# Rate constants and transfer coefficients from two product masks

Dear Marta,

Layer thickness and germanium content on two masks of different open area fix four numbers: a surface rate constant and a mass-transfer coefficient for each of the two precursors. Below I infer them for a SiGe source-drain layer grown at 650 °C, and then follow the errors of your four readings into the results.

## The readings

These values are made for the exercise and rounded as data are. Both layers grew for 60 s under the same reactor settings.

| Mask | Open fraction $f$ | Thickness $d$ (nm) | Ge fraction $x$ |
|---|---|---|---|
| 1 | 0.03 | 42.5 | 0.318 |
| 2 | 0.15 | 34.8 | 0.270 |

Each thickness has a relative standard error $\sigma_d$ = 0.01, and each Ge fraction an absolute standard error $\sigma_x$ = 0.003. The four errors are independent. The partial pressures outside the boundary layer are 0.2 Pa for germane and 1.4 Pa for the silicon precursor. Time, pressures, temperature and open fractions are taken as free of error.

## The model

I use these premises:

- Each precursor molecule that reacts delivers one atom, Ge or Si, to the layer.
- Each surface reaction is first order in its own precursor. Its rate constant $k_i$, with $i$ = Ge or Si, is the same on both masks.
- The mask is inert, and its windows are mixed so finely that the gas concentration at the surface, $C_{s,i}$, is laterally uniform.
- Transport to the wafer is linear, with coefficient $h_i$ and a fixed concentration $C_i$ outside the boundary layer.
- The gas is ideal and at the wafer temperature $T$, so $C_i=p_i/(k_BT)$.
- Growth is steady from the start, and both layers have the same atomic density $N$, assumed to be 5 × 10²² cm$^{-3}$.

Per unit area of the whole wafer, the gas supplies $h_i(C_i-C_{s,i})$ molecules per unit time. The windows consume $k_iC_{s,i}$ per unit of their own area, hence $f k_iC_{s,i}$ per unit wafer area. Equating the two gives

$$C_{s,i}=\frac{C_i}{1+f k_i/h_i}.$$

Let $g_i$ be the part of the window growth rate that species $i$ contributes, $g_i=k_iC_{s,i}/N$. Then

$$g_i(f)=\frac{a_i}{1+b_i f},\qquad a_i=\frac{k_iC_i}{N},\qquad b_i=\frac{k_i}{h_i}.$$

This is the global loading law, applied to each species. Here $a_i$ is the partial rate in the limit of vanishing open area, and $b_i$ measures the sensitivity to loading. The total growth rate is $G=g_{Ge}+g_{Si}$.

Your readings give the partial rates directly:

$$g_{Ge}=\frac{x\,d}{t},\qquad g_{Si}=\frac{(1-x)\,d}{t}.$$

## The inversion

For one species, write $g_1$ and $g_2$ for the partial rates on the two masks, and $r=g_1/g_2$. The law requires $g_1(1+bf_1)=g_2(1+bf_2)$, or $r(1+bf_1)=1+bf_2$. Solving for $b$, and then using $a=g_1(1+bf_1)$, gives

$$b=\frac{r-1}{f_2-rf_1},\qquad a=\frac{g_1(f_2-f_1)}{f_2-rf_1}.$$

A positive, finite $b$ requires $1<r<f_2/f_1$. Your data give $r_{Ge}$ = 1.44 and $r_{Si}$ = 1.14, with $f_2/f_1$ = 5, so both species meet the condition.

The constants follow as

$$k=\frac{aN}{C},\qquad h=\frac{k}{b}=\frac{N}{C}\,\frac{f_2-f_1}{1/g_2-1/g_1}.$$

The second form shows what the masks measure: $1/g$ is a straight line in $f$, its intercept gives $k$ and its slope gives $h$.

| Quantity | Ge | Si |
|---|---|---|
| $g_1$ (nm/s) | 0.225 | 0.483 |
| $g_2$ (nm/s) | 0.157 | 0.423 |
| $a$ (nm/s) | 0.253 | 0.501 |
| $b=k/h$ | 4.10 ± 0.31 | 1.22 ± 0.16 |
| $k$ (cm/s) | 80.6 ± 1.6 | 22.8 ± 0.3 |
| $h$ (cm/s) | 19.6 ± 1.1 | 18.7 ± 2.2 |

The values of $k$ and $h$ rest on the assumed $N$ and belong to the model. Both scale as $N/C$, while $b$ contains neither $N$ nor $C$. The standard errors come from the next section.

## How the errors carry through

I work to first order in the errors. Differentiating $\ln b$ with respect to $\ln r$ gives the amplification factor

$$A=\frac{d\ln b}{d\ln r}=\frac{r(f_2-f_1)}{(r-1)(f_2-rf_1)}.$$

For the other two constants, differentiation gives

$$\delta\ln k=\frac{f_2\,\delta\ln g_1-rf_1\,\delta\ln g_2}{f_2-rf_1},$$

$$\delta\ln h=\frac{-\delta\ln g_1+r\,\delta\ln g_2}{r-1}.$$

In each line the two coefficients sum to one. A common scale error in thickness therefore passes unchanged into $k$ and $h$, and it cancels in $b$.

The partial rates inherit their errors from your readings:

$$\delta\ln g_{Ge}=\delta\ln d+\frac{\delta x}{x},\qquad \delta\ln g_{Si}=\delta\ln d-\frac{\delta x}{1-x}.$$

Readings on different masks are independent, so for each species the errors of $\ln g_1$ and $\ln g_2$ add in quadrature with the coefficients above. For the ratios this means

$$\sigma^2(\ln r_{Ge})=2\sigma_d^2+\sigma_x^2\left(\frac1{x_1^2}+\frac1{x_2^2}\right),$$

$$\sigma^2(\ln r_{Si})=2\sigma_d^2+\sigma_x^2\left(\frac1{(1-x_1)^2}+\frac1{(1-x_2)^2}\right).$$

The standard errors of $\ln r$ are 0.0203 for Ge and 0.0154 for Si. The amplification factors are 3.68 and 8.39. Silicon has the smaller error in its ratio, yet the larger relative error in $b$, because its $r$ lies closer to one.

The thickness readings supply a fraction 0.48 of the variance of $\ln b_{Ge}$ and 0.85 of that of $\ln b_{Si}$. To sharpen $b_{Si}$, improve the thickness readings first.

You can check the linear step on silicon, the species with the larger relative error. Moving $\ln r_{Si}$ down and up by one standard error and using the full formula for $b$ gives 1.06 and 1.38. The linear interval runs from 1.06 to 1.37.

## What the data decide

**Germanium is the more strongly loaded species.** For fixed masks, $b$ rises with $r$, so it suffices to compare the two ratios:

$$\frac{r_{Ge}}{r_{Si}}=\frac{x_1(1-x_2)}{x_2(1-x_1)}.$$

Thickness has dropped out. The logarithm of this quantity is 0.232, with standard error

$$\sigma_x\sqrt{\frac1{x_1^2(1-x_1)^2}+\frac1{x_2^2(1-x_2)^2}},$$

which is 0.0206. The logarithm exceeds five standard errors, so the ordering $b_{Ge}>b_{Si}$ is well supported within the model. The law then gives

$$\frac{x}{1-x}=\frac{a_{Ge}}{a_{Si}}\,\frac{1+b_{Si}f}{1+b_{Ge}f},$$

which falls as $f$ grows when $b_{Ge}>b_{Si}$. A more open mask receives a layer poorer in germanium.

**The two transfer coefficients are not resolved from each other.** Their errors are correlated, since both use the same four readings, so the table's errors must not be combined as if independent. With $u_i=1/(r_i-1)$ and $v_i=1+u_i$, the error of the log ratio is

$$\begin{aligned}\delta\ln\frac{h_{Ge}}{h_{Si}}={}&(u_{Si}-u_{Ge})(\delta\ln d_1-\delta\ln d_2)\\&-\left(\frac{u_{Ge}}{x_1}+\frac{u_{Si}}{1-x_1}\right)\delta x_1+\left(\frac{v_{Ge}}{x_2}+\frac{v_{Si}}{1-x_2}\right)\delta x_2.\end{aligned}$$

Adding the four independent terms in quadrature gives $\ln(h_{Ge}/h_{Si})$ = 0.05 ± 0.11. The value lies within one standard error of zero, so your data are compatible with equal transfer coefficients. On this reading, the different loading of the two species comes from their surface rate constants.

## A third mask

Four readings have fixed four parameters, so the fit has no degree of freedom left with which to test the law. A third mask, read for thickness and Ge fraction, supplies two: it adds two readings and no new parameter. Since $1/g$ is linear in $f$, the partial rate at open fraction $f_3$ obeys

$$\frac1{g_3}=\frac{w}{g_1}+\frac{1-w}{g_2},\qquad w=\frac{f_2-f_3}{f_2-f_1}.$$

Its error is $\delta\ln g_3=W\,\delta\ln g_1+(1-W)\,\delta\ln g_2$, with $W=wg_3/g_1$. For the composition, $x_3/(1-x_3)=g_{Ge,3}/g_{Si,3}$, and therefore

$$\begin{aligned}\frac{\delta x_3}{x_3(1-x_3)}={}&(W_{Ge}-W_{Si})(\delta\ln d_1-\delta\ln d_2)+\left(\frac{W_{Ge}}{x_1}+\frac{W_{Si}}{1-x_1}\right)\delta x_1\\&+\left(\frac{1-W_{Ge}}{x_2}+\frac{1-W_{Si}}{1-x_2}\right)\delta x_2.\end{aligned}$$

For a mask with $f_3$ = 0.3 the prediction is $x_3$ = 0.236 ± 0.005. When you compare it with a measured value, add the variance of that new reading to the variance of the prediction.

Open fraction $f_3$ is varied in the plot of the predicted $x_3$, while your four readings at $f_1$ = 0.03 and $f_2$ = 0.15 stay fixed. The prediction passes through both measured compositions and falls as the mask opens. Beyond mask 2 the interval of one standard error on either side widens.

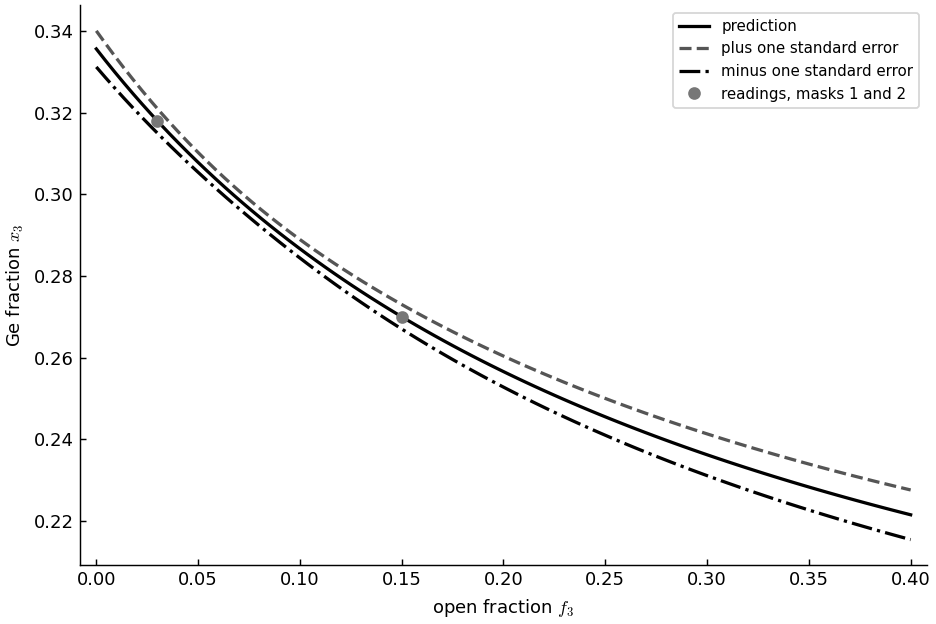

The same mask would also sharpen the parameters. Written in terms of $b$, the amplification factor is

$$A=\frac{(1+bf_1)(1+bf_2)}{b(f_2-f_1)}.$$

Its logarithmic derivatives are

$$\frac{\partial\ln A}{\partial f_1}=\frac{b}{1+bf_1}+\frac1{f_2-f_1}>0,$$

$$\frac{\partial\ln A}{\partial f_2}=-\frac{1+bf_1}{(1+bf_2)(f_2-f_1)}<0.$$

So the less open mask should be as closed as possible, and the more open one as open as possible, within the premises above. Pairing mask 1 with the third mask instead of mask 2 would lower $A$ from 3.68 to 2.26 for germanium and from 8.39 to 4.30 for silicon, at the inferred values of $b$.

For your present pair, $A$ is smallest at $b=1/\sqrt{f_1f_2}$, which is 14.9. There it equals

$$A_{min}=\frac{\sqrt{f_2}+\sqrt{f_1}}{\sqrt{f_2}-\sqrt{f_1}},$$

or 2.62. Whatever the precursor, these two masks magnify the relative error of $r$ by at least this factor on its way into $k/h$.